# Kurtosis 3.6: drop the quartic fit

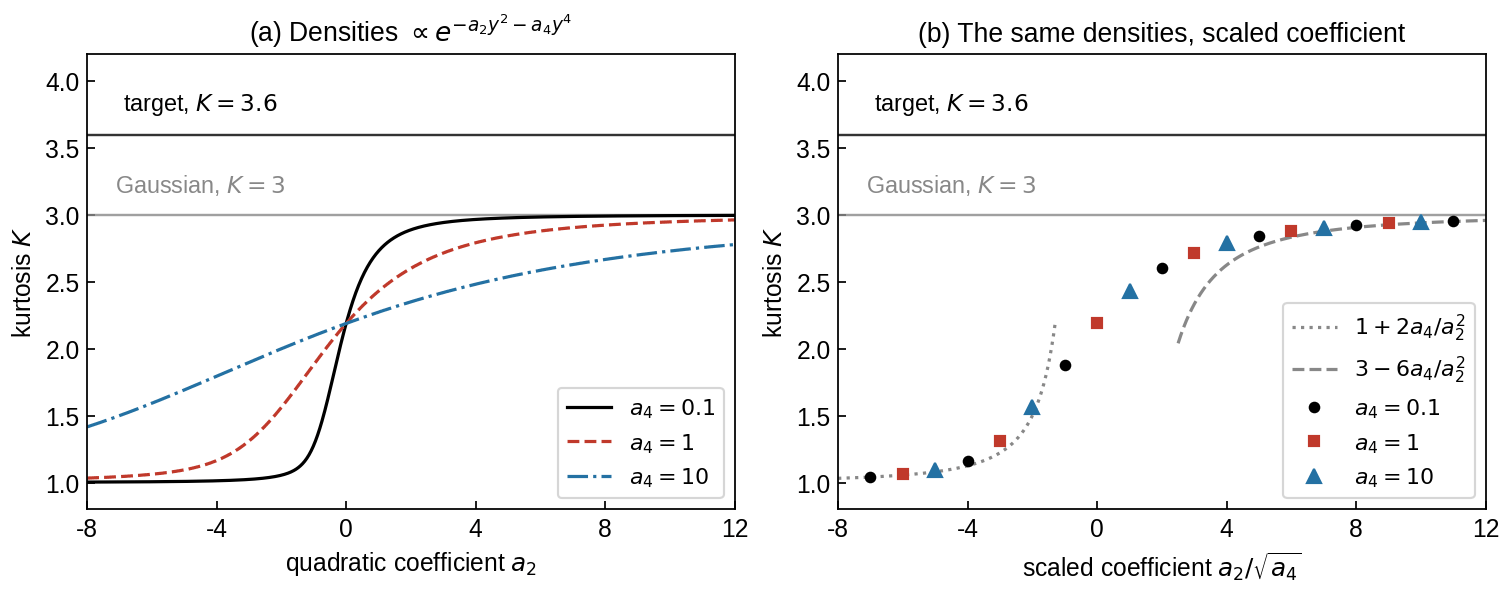

Hi Leilani,

For your symmetric implant profile with the assumed kurtosis $K=3.6$, don't spend time tuning $a_4$. Use a different family.

The figure shows computed kurtosis for densities $\propto e^{-a_2y^2-a_4y^4}$ on the whole line, with $y$ the depth measured from the mean. In panel (a), $a_4$ changes by a factor of 100. At $a_2=4$ that moves $K$ by about 0.5, almost the 0.6 you need above the Gaussian, but in the wrong direction. At $a_2=0$ it does nothing: the three curves meet. Read the height of that meeting point. Its drop below the grey line is the full effect of a pure quartic, and it is larger than your 0.6, again downward.

Normalisation requires $a_4>0$ once the quartic term is present, and at fixed variance and zero skewness that term always pulls $K$ below 3. No choice of coefficients reaches your line.

For profiles with $K$ below 3, the number to watch is $r=a_2/\sqrt{a_4}$, because rescaling $y$ removes everything else. That is why the markers in panel (b) fall on one curve. If an error of 0.1 in $K$ is acceptable, find where they pass 2.9: to the right of that, you can treat the kurtosis as Gaussian. The dashed estimate $3-6/r^2$ puts the limit at $r=\sqrt{60}\approx7.7$, slightly on the safe side. Don't use it near $r=4$, where it gives a shortfall of 0.38 and the marker shows only about 0.2.

For 3.6 itself, two Gaussians with the same centre will do: weights 0.8 and 0.2, widths $0.88\sigma$ and $1.38\sigma$, where $\sigma$ is the standard deviation of your profile.

Best,
Tomasz